# Flat band edge at the centre, but the wire is still filling

You took the flattening black curve in (b) to mean that the wire stops taking up electrons above about 0.6 V. That curve describes only the wire's axis. The panels, taken in order, show where the new electrons go.

**(a) Where they go.** $E_c-E_F$ is the height of the conduction-band edge above the Fermi level. In this classical model of an undoped, silicon-like wire at 350 K, electron density grows by a factor $e$ each time that height drops by $kT = 0.030$ eV. From 0.6 to 0.8 V the red crosses drop by about 0.063 eV, so the surface density grows by $e^{0.063/0.030}\approx 8$. Do the same with the black plus signs, and compare.

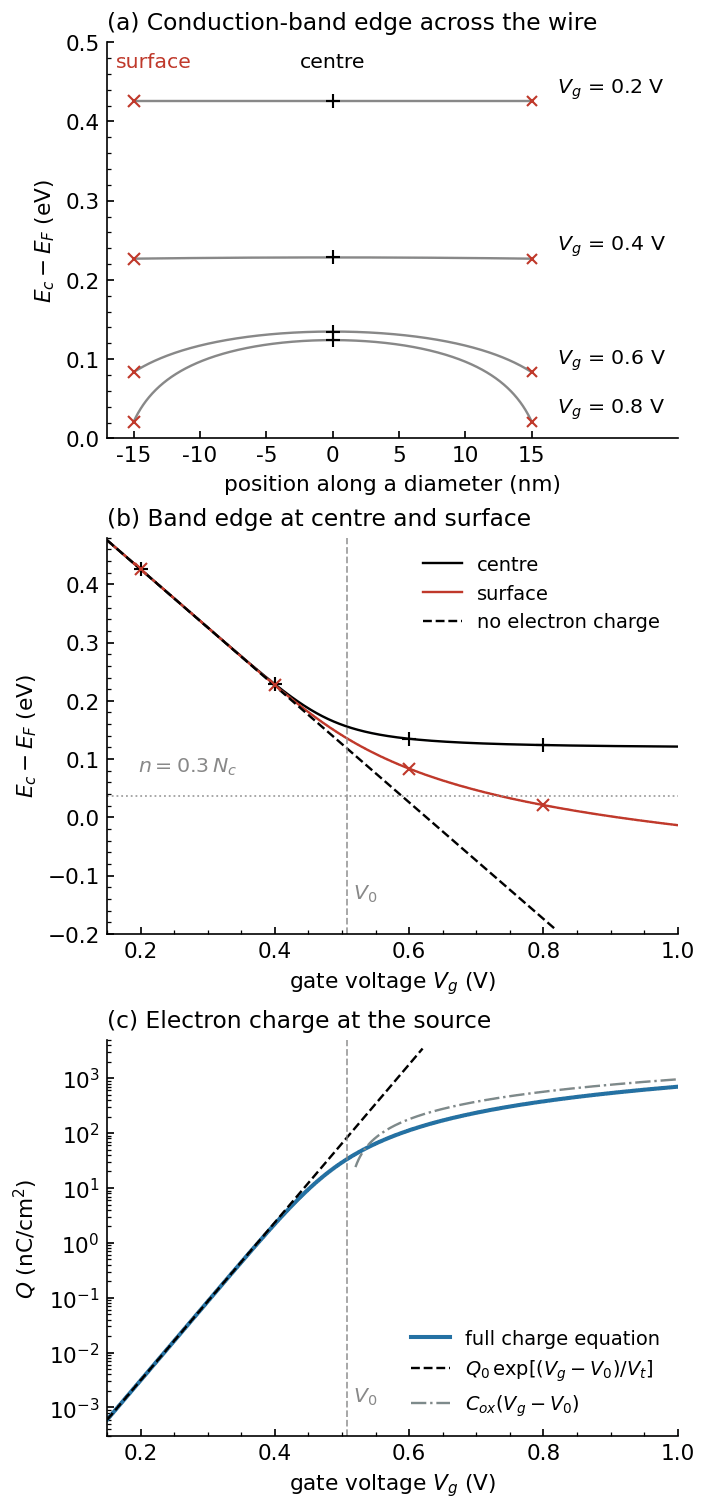

**(b) What holds the band edge back.** With no electron charge, the whole wire would follow the dashed line. Electrons near the surface end most of the added field lines from the gate, so little of the change reaches the axis. The surface lags too, because charge in the wire puts a voltage across the insulator. That voltage is the vertical gap between the red and dashed curves: about 0.2 V at $V_g=0.8$ V.

**(c) How many there are.** Multiply that gap by the insulator capacitance, $C_{ox}=1.95$ µF/cm²:

$$Q\approx 1.95\times0.2 = 0.39\ \text{µF V/cm}^2 = 390\ \text{nC/cm}^2$$

Find this on the blue curve at 0.8 V, then go back to 0.6 V. Mind the logarithmic axis: that gentle slope is more than a tripling of the charge, over the same step in which the centre hardly moved.

One caution: where the red curve is below the dotted line in (b), the surface density exceeds $0.3N_c$ ($N_c$ is the band's effective density of states). The exponential rule fails there, so treat the factor of 8 as the model's estimate.

So the flat black curve means that the centre is screened, while the gate keeps adding electrons nearer the surface.

The run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
